Sum-rule limits on off-resonant hyperpolarisabilities: margin comments

1. At "the system"

Take N nonrelativistic electrons of mass m and charge −e, with e > 0, and the Hamiltonian

H₀ = Σᵢ pᵢ²/(2m) + V(r₁, …, r_N).

V is a real, spin-independent function of the positions and may include the electron repulsion. Write x = Σᵢ xᵢ for the summed coordinate along one axis; all responses below are the diagonal components along that axis.

We work in the spin sector of the ground state, which H₀ and x both preserve. We assume a complete discrete set of eigenstates |n⟩, vanishing at the boundary or at infinity, with energies E₀ < E₁ ≤ E₂ ≤ …, and we assume that the sums below converge. Since H₀ is real, the eigenfunctions can be chosen real, so xₙₖ = ⟨n|x|k⟩ = xₖₙ. Put Eₙ₀ = Eₙ − E₀.

2. At "off-resonant" and "power-series convention"

Off-resonant means here the limit of zero frequency. In a static uniform field F the Hamiltonian is H = H₀ + eFx, and the ground-state dipole μ = −e⟨x⟩ defines the coefficients, in SI units:

μ = μ₀ + αF + βF² + γF³ + …

No factorials appear. A Taylor-series convention would give coefficients 2β and 6γ, and its limits would be larger by the same factors. For the ground-state energy W, the Hellmann–Feynman theorem gives dW/dF = e⟨x⟩ = −μ. Integration yields

W = E₀ − μ₀F − αF²/2 − βF³/3 − γF⁴/4 − …  (1)

3. At "generalised Thomas–Reiche–Kuhn rules"

The potential drops out because it commutes with x. With P the total momentum along the axis, [H₀, x] = −iħP/m and [x, P] = iħN. Hence

[x, [H₀, x]] = 2xH₀x − x²H₀ − H₀x² = ħ²N/m.

Take the element between ⟨j| and |k⟩, insert the complete set between the two factors x, and divide by 2:

Σₙ [Eₙ − (Eⱼ + Eₖ)/2] xⱼₙxₙₖ = (ħ²N/(2m)) δⱼₖ.  (2)

Call this rule (j,k). It is unchanged when a constant is subtracted from x, since a constant commutes with everything.

4. At "the largest transition moment"

Rule (0,0) reads Σₙ Eₙ₀xₙ₀² = ħ²N/(2m). No term is negative, because |0⟩ is the ground state, so no term can exceed the total. The term n = 1 gives

|x₀₁|² ≤ ħ²N/(2mE₁₀) ≡ ℓ².  (3)

The length ℓ and the energy E₁₀ now serve as units. Define ξ = (x − x₀₀)/ℓ and wₙ = Eₙ₀/E₁₀. Then ξ₀₀ = 0, w₀ = 0, w₁ = 1, and (2) becomes

Σₙ [wₙ − (wⱼ + wₖ)/2] ξⱼₙξₙₖ = δⱼₖ.  (4)

5. At "sum over states"

With h = (H₀ − E₀)/E₁₀ and the scaled field s = eFℓ/E₁₀,

H = E₀ + eFx₀₀ + E₁₀(h + sξ).

Expand the lowest eigenvalue of h + sξ as c₂s² + c₃s³ + c₄s⁴ + …; the linear term is ξ₀₀ = 0. Expand the eigenvector as ψ₀ + sψ₁ + s²ψ₂ + …, with ψ₀ = |0⟩ and every correction orthogonal to |0⟩. Equal powers of s give hψ₁ = −ξψ₀ and, for k ≥ 2,

hψₖ = −ξψₖ₋₁ + c₂ψₖ₋₂ + … + cₖψ₀.

Projection on ⟨0| gives cₖ = ⟨0|ξ|ψₖ₋₁⟩. On the excited states h is inverted by R = Σ′ₙ |n⟩⟨n|/wₙ, where a prime omits the ground state. Since R|0⟩ = 0,

ψ₁ = −Rξ|0⟩,
ψ₂ = RξRξ|0⟩,
ψ₃ = −RξRξRξ|0⟩ − c₂R²ξ|0⟩.

To write the projections compactly, define

A = Σ′ₙ ξ₀ₙ²/wₙ,  B = Σ′ₙ ξ₀ₙ²/wₙ²,
uₖ = Σ′ₙ ξₖₙξₙ₀/wₙ,
T = Σ′ₖ ξ₀ₖuₖ/wₖ,  Q = Σ′ₖ uₖ²/wₖ.  (5)

Then c₂ = −A, c₃ = T and c₄ = −Q + AB. The product AB comes from the last term of ψ₃. Comparison with (1) gives α = 2e²ℓ²A/E₁₀, β = −3e³ℓ³T/E₁₀² and γ = 4e⁴ℓ⁴(Q − AB)/E₁₀³. Inserting ℓ from (3),

β = −3bT/2^(3/2),  b = (eħ/√m)³ N^(3/2)/E₁₀^(7/2),  (6)

γ = g(Q − AB),  g = (eħ/√m)⁴ N²/E₁₀⁵.  (7)

The powers of N and E₁₀ are thus fixed before any truncation. It remains to bound the pure numbers T and Q − AB.

6. At "−g ≤ γ"

This side needs no three-level assumption. Rule (0,0) says Σ′ₙ wₙξ₀ₙ² = 1. The terms of A and B are the terms of this sum divided by wₙ² and wₙ³, and wₙ ≥ 1. Therefore 0 < A ≤ 1 and 0 < B ≤ 1. Q is a sum of squares with positive weights, so Q ≥ 0. By (7),

γ ≥ −gAB ≥ −g  (8)

for every system that meets the premises of comment 1.

7. At "three-level ansatz"

The ansatz consists of two further premises. First, the states 0, 1 and 2 alone are kept, both in the response sums (5) and in the rules (4). Second, the truncated rules (0,0), (1,1), (0,1) and (0,2) are imposed, while (1,2) and (2,2) are not.

Some rule has to be dropped. The trace of a commutator of finite matrices is zero, whereas the three diagonal rules would add up to 3. The one that fails is (2,2): for the highest retained state no term on the left of (4) is positive, so the sum cannot equal 1.

Put ε = E₁₀/E₂₀, so that w₂ = 1/ε, and y = ξ₀₁² = |x₀₁|²/ℓ². With rule (0,1) multiplied by 2 and rule (0,2) by 2ε, the four imposed rules are

(0,0):  y + ξ₀₂²/ε = 1,
(1,1):  −y + (1/ε − 1)ξ₁₂² = 1,
(0,1):  ξ₀₁ξ₁₁ + (2/ε − 1)ξ₀₂ξ₁₂ = 0,
(0,2):  ξ₀₂ξ₂₂ + (2ε − 1)ξ₀₁ξ₁₂ = 0.

The first requires y ≤ 1 and the second ε < 1. Together they give

ξ₀₂² = ε(1 − y),  ξ₁₂² = ε(1 + y)/(1 − ε).  (9)

For 0 < y < 1 the other two can be solved for ξ₁₁ and ξ₂₂. Every point of the open square 0 < ε < 1, 0 < y < 1 is therefore allowed by the ansatz.

8. At "eliminate the diagonal moments"

The diagonal elements enter (5) through the products ξ₀₁ξ₁₁ and ξ₀₂ξ₂₂. Rules (0,1) and (0,2) supply these very products, so no division by a transition moment is needed:

u₁ = ξ₀₁ξ₁₁ + εξ₀₂ξ₁₂ = (1 + ε − 2/ε)ξ₀₂ξ₁₂ = −(1 − ε)(2 + ε)ξ₀₂ξ₁₂/ε,

u₂ = ξ₀₁ξ₁₂ + εξ₀₂ξ₂₂ = (1 + ε − 2ε²)ξ₀₁ξ₁₂ = (1 − ε)(1 + 2ε)ξ₀₁ξ₁₂.  (10)

9. At "the factor 3^(1/4)"

Insert (10) into T = ξ₀₁u₁ + εξ₀₂u₂:

T = −(ξ₀₁ξ₀₂ξ₁₂/ε)(1 − ε)(2 + ε − ε² − 2ε³).

The cubic factorises as (1 − ε)(2 + 3ε + 2ε²). By (9), the triple product has magnitude ε√[y(1 − y²)/(1 − ε)]. Equation (6) then separates into a function of ε times a function of y:

|β| = (3/√2) b f(ε) √[y(1 − y²)],
f(ε) = (1 − ε)^(3/2) (1 + 3ε/2 + ε²).  (11)

Reversing the axis reverses the sign of β, so the limit concerns its magnitude. The two factors can be maximised separately. The derivative

f′(ε) = −(7/4) ε(1 + 2ε)√(1 − ε)

is negative inside the interval, so f falls from f(0) = 1 to f(1) = 0. The function y(1 − y²) vanishes at both ends, and its derivative 1 − 3y² vanishes at y = 1/√3, where the function equals 2/3^(3/2). Since (3/√2) × √2/3^(3/4) = 3^(1/4),

|β| ≤ β_max = 3^(1/4) (eħ/√m)³ N^(3/2)/E₁₀^(7/2).  (12)

10. At "γ ≤ 4g"

Equations (9) and (10) give the pieces of (7):

Q = u₁² + εu₂² = (1 − y²)(4 − 3ε² − ε³) + y(1 + y)(ε² + 3ε³ − 4ε⁵),
A = y + ε²(1 − y),
B = y + ε³(1 − y).

Collecting powers of y in Γ = Q − AB,

γ/g = Γ(ε, y) = 4 − 3ε² − ε³ − ε⁵ + 2ε³(1 − ε²)y − 5(1 − ε²)(1 − ε³)y².  (13)

The upper limit shows after regrouping:

4 − Γ = ε²(3 + ε − 2εy) + ε⁵(1 + 2y) + 5(1 − ε²)(1 − ε³)y².

None of the three terms is negative for ε and y between 0 and 1. The lower limit (8) carries over, because the ansatz keeps rule (0,0). Thus

−g ≤ γ ≤ 4g.  (14)

As ε → 0, Γ tends to 4 − 5y², which runs from 4 at y = 0 to −1 at y = 1. Neither constant can be improved within the ansatz.

The ratio γ/g from (13) is plotted against y for ε = 1/4, 1/2, 3/4 and 9/10, and for the limit ε → 0. Only the limiting curve spans the whole range (14), touching the upper bound at y = 0 and the lower at y = 1. The others stay strictly between the bounds and flatten as ε grows, that is, as state 2 comes closer to state 1.

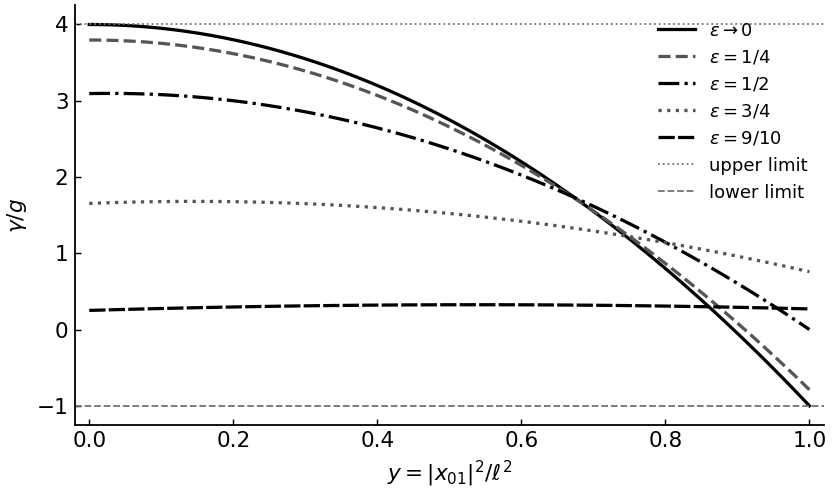

11. At "the limit"

The value β_max is a least upper bound, approached as ε → 0 with y = 1/√3. In this limit state 2 recedes to infinite energy and ξ₀₂ tends to zero, yet its share of rule (0,0), ξ₀₂²/ε = 1 − y, stays finite. The state cannot be deleted from the rules.

The omission of rule (1,2) also matters. Truncated and multiplied by 2ε, it reads

(1 − ε)ξ₁₂(ξ₂₂ − ξ₁₁) = (1 + ε)ξ₀₁ξ₀₂.

Multiply by ξ₀₁ξ₀₂ and use the four imposed rules:

(1 + y)[(1 − 2ε)y + (2 − ε)(1 − y)] = (1 + ε)y(1 − y).

The terms in y² cancel, leaving 3εy = 2 − ε. With y ≤ 1 this would force ε ≥ 1/2, hence f ≤ 1/√2, and β_max could no longer be approached.

The range of validity is therefore as follows. The bounds (3) and (8) rest on the premises of comment 1. The bound (12) and the upper half of (14) have been derived with the two additional premises of comment 7.

12. At "intrinsic γ": one electron in a box

Define the intrinsic second hyperpolarisability as γ_int = γ/g, so that (14) reads −1 ≤ γ_int ≤ 4. Take as a model one electron between hard walls at x = 0 and x = L, with an assumed width L = 1 nm. For n = 0, 1, 2, … the eigenfunctions are √(2/L) sin[(n + 1)πx/L], with energies (n + 1)²π²ħ²/(2mL²). Hence

E₁₀ = 3π²ħ²/(2mL²),  ℓ = L/(√3 π),  wₙ = n(n + 2)/3.

To find the moments, write the product of two sines as a difference of cosines. For a nonzero integer j, the integral of x cos(jπx/L) from 0 to L is L²[(−1)ʲ − 1]/(jπ)². Every xₙₙ equals L/2, so ξₙₖ = 0 for even n + k, the diagonal included. For odd n + k,

ξₙₖ = −(8√3/π)(n + 1)(k + 1)/[(n − k)²(n + k + 2)²].  (15)

Neither wₙ nor ξₙₖ contains L, so γ_int is the same for every width. The first transition has y = 256/(27π²) = 0.9607, in agreement with (3). Since ξ₀ₖ vanishes for even k and uₖ vanishes for odd k, every term of T is zero, and β = 0.

Inserting (15) into (5) and summing over 40 excited states gives

A = 0.9619,  B = 0.9609,  Q = 0.4189,

γ_int = Q − AB = −0.5054.

With 20 excited states the result is −0.5054. The sign is negative because AB exceeds Q. For the assumed width, E₁₀ = 1.13 eV and g = 5.09 × 10⁻⁵⁸ C m⁴/V³, so γ = −2.57 × 10⁻⁵⁸ C m⁴/V³.

The box has ε = 3/8, and (13) at its values of ε and y would give Γ = −0.151, which differs from the sum above. The box does not meet the premises of comment 7, as rule (0,2) shows. In the form (4), the term n = 1 contributes −0.346, and the terms n = 0 and n = 2 vanish. The balance, 0.346 when summed to n = 40, comes from the states 3, 5, 7, … that the ansatz discards. For the box, then, γ_int ≥ −1 is guaranteed by (8), while γ_int ≤ 4 is established by the computed value −0.505.